\section*{Rushbrooke inequality in a two-level antiferromagnet}

\textbf{Problem.} A model uniaxial antiferromagnet has $N$ spins $\sigma_i=\pm1$ on two equal sublattices labelled $\eta_i=\pm1$. With staggered magnetisation $m=N^{-1}\sum_i\eta_i\sigma_i$, conjugate staggered field $h$ (an energy) and coupling $J>0$, its energy is
\begin{equation}
E=-N\left(\tfrac12Jm^2+hm\right).
\end{equation}
Derive the Rushbrooke inequality, solve the model for $N\to\infty$, and compare.

\textbf{1. General statement.} Quantities are per spin. Let the free energy $f(T,m)$ be smooth in the ordered phase, with $df=-s\,dT+h\,dm$. Assume stability: $\chi=(\partial m/\partial h)_T>0$ and $c_m=T(\partial s/\partial T)_m\ge0$. The Maxwell relation gives
\[
\left(\frac{\partial s}{\partial m}\right)_T=-\left(\frac{\partial h}{\partial T}\right)_m=\frac1\chi\left(\frac{\partial m}{\partial T}\right)_h ,
\]
so the chain rule for $c_h=T(\partial s/\partial T)_h$ yields
\begin{equation}\label{eq:identity}
c_h-c_m=\frac{T}{\chi}\left(\frac{\partial m}{\partial T}\right)_h^2 .
\end{equation}
At $h\to0^+$ and $t=1-T/T_c\to0^+$, assume
\[
c_h\simeq At^{-\alpha'},\qquad m\simeq Bt^{\beta},\qquad \chi\simeq\Gamma t^{-\gamma'},
\]
with $A,B,\Gamma,\beta>0$, and that the law for $m$ may be differentiated. A finite, nonzero limit of $c_h$ means $\alpha'=0$. Dividing \eqref{eq:identity} by $c_h$ gives
\begin{equation}\label{eq:ratio}
1-\frac{c_m}{c_h}\simeq\frac{\beta^2B^2}{A\Gamma T_c}\,t^{\alpha'+2\beta+\gamma'-2}.
\end{equation}
Since $c_m\ge0$, the left side cannot exceed 1, so the exponent cannot be negative:
\begin{equation}\label{eq:rushbrooke}
\alpha'+2\beta+\gamma'\ge2 .
\end{equation}
A positive exponent makes the right side of \eqref{eq:ratio} vanish as $t\to0^+$. Strict inequality therefore requires $c_m/c_h\to1$.

\textbf{2. Solution of the model.} There are $\binom{N}{N(1+m)/2}$ states at given $m$. Stirling's formula gives
\begin{equation}
\frac{s}{k_B}=\ln2-\frac{1+m}{2}\ln(1+m)-\frac{1-m}{2}\ln(1-m),
\end{equation}
and $f=-Jm^2/2-Ts$. For $N\to\infty$ the equilibrium $m$ minimises $f-hm$, whence
\begin{equation}\label{eq:state}
h=-Jm+k_BT\,\mathrm{artanh}\,m .
\end{equation}
At $h=0$ a solution $m>0$ exists below $T_c=J/k_B$, with
\begin{equation}\label{eq:theta}
\theta\equiv\frac{T}{T_c}=\frac{m}{\mathrm{artanh}\,m}.
\end{equation}
Differentiating \eqref{eq:state} on this branch gives
\begin{equation}\label{eq:response}
J\chi=\frac{1-m^2}{\theta-1+m^2},\qquad
T_c\left(\frac{\partial m}{\partial T}\right)_h=-\frac{m}{\theta}\,J\chi .
\end{equation}
The branch is stable because $\mathrm{artanh}\,m<m/(1-m^2)$ implies $\theta>1-m^2$. Differentiating the energy per spin, $-Jm^2/2$, with respect to $T$ gives
\begin{equation}\label{eq:heat}
\frac{c_h}{k_B}=\frac{m^2(1-m^2)}{\theta\,(\theta-1+m^2)} .
\end{equation}
The entropy at fixed $m$ is independent of $T$, so $c_m=0$. Equations \eqref{eq:response} and \eqref{eq:heat} then satisfy \eqref{eq:identity} throughout $0<T<T_c$.

Expanding \eqref{eq:theta} gives $t=m^2/3+O(m^4)$, hence
\begin{equation}
m\simeq\sqrt{3t},\qquad \chi\simeq\frac{1}{2Jt},\qquad c_h\to\tfrac32k_B .
\end{equation}
Thus $\alpha'=0$, $\beta=1/2$ and $\gamma'=1$.

\textbf{3. Numbers.} An assumed $T_c=80$ K corresponds to $J=6.89$ meV. Equations \eqref{eq:theta}--\eqref{eq:heat} give for the model:
\begin{center}
\begin{tabular}{cccccc}
$m$ & $T$ (K) & $t$ & $J\chi$ & $-T_c(\partial m/\partial T)_h$ & $c_h/k_B$\\
\hline
0.8 & 58.255 & 0.271809 & 0.978 & 1.074 & 0.8593\\
0.5 & 72.819 & 0.089761 & 4.681 & 2.571 & 1.2855\\
0.1 & 79.733 & 0.003342 & 148.7 & 14.92 & 1.4920\\
0.01 & 79.997 & 0.00003333 & 14998.7 & 149.99 & 1.4999
\end{tabular}
\end{center}
Logarithmic slopes against $t$ between the last two rows give $\alpha'\approx0.0012$, $\beta\approx0.4997$ and $\gamma'\approx1.0013$, so $\alpha'+2\beta+\gamma'\approx2.0019$.

\textbf{4. Comparison.} The limiting exponents give
\begin{equation}
\alpha'+2\beta+\gamma'=0+1+1=2 ,
\end{equation}
so the model satisfies \eqref{eq:rushbrooke} as an equality, as $c_m/c_h=0$ demands. Its amplitudes $A=3k_B/2$, $B^2=3$ and $\Gamma=1/(2J)$ give $\beta^2B^2/(A\Gamma T_c)=1$, in agreement with \eqref{eq:ratio}.

The local exponents, defined as the slopes $-d\ln c_h/d\ln t$, $d\ln m/d\ln t$ and $-d\ln\chi/d\ln t$ of \eqref{eq:theta}--\eqref{eq:heat} at $h=0$, are plotted against $t$ together with the combination $\alpha'+2\beta+\gamma'$ formed from them. As $t\to0^+$ they tend to $\alpha'=0$, $\beta=1/2$ and $\gamma'=1$, and the combination falls to the Rushbrooke bound 2 from above. The equality thus holds only in the limit $T\to T_c$.

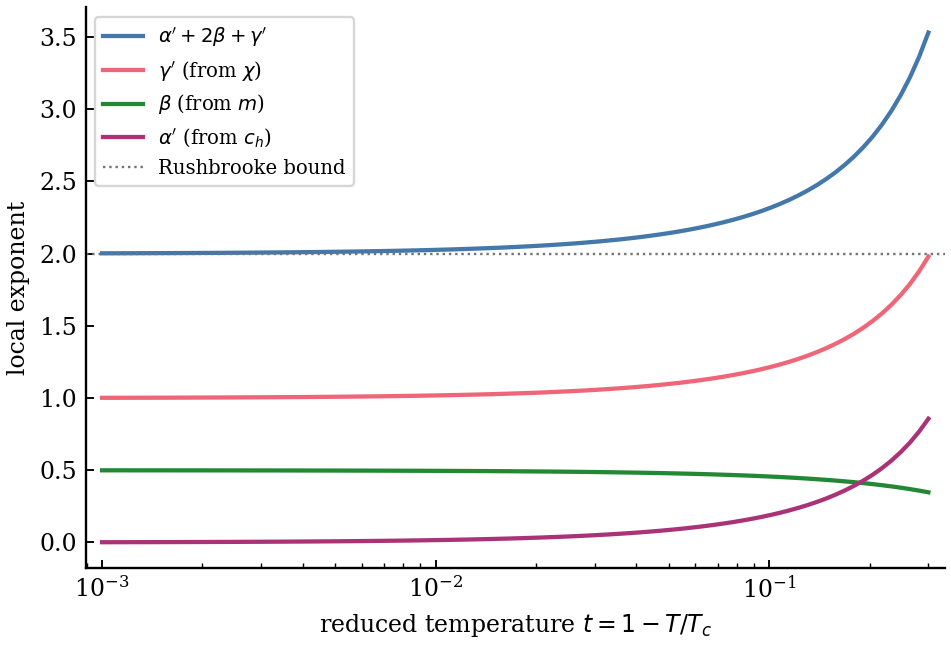

Adding $-c_0T\ln(T/T_c)$ to $f$, with constant $c_0>0$, raises both heat capacities by $c_0$ and leaves $m$ and $\chi$ unchanged. Then $c_m/c_h\to c_0/(c_0+3k_B/2)<1$, and the equality persists with $c_m>0$.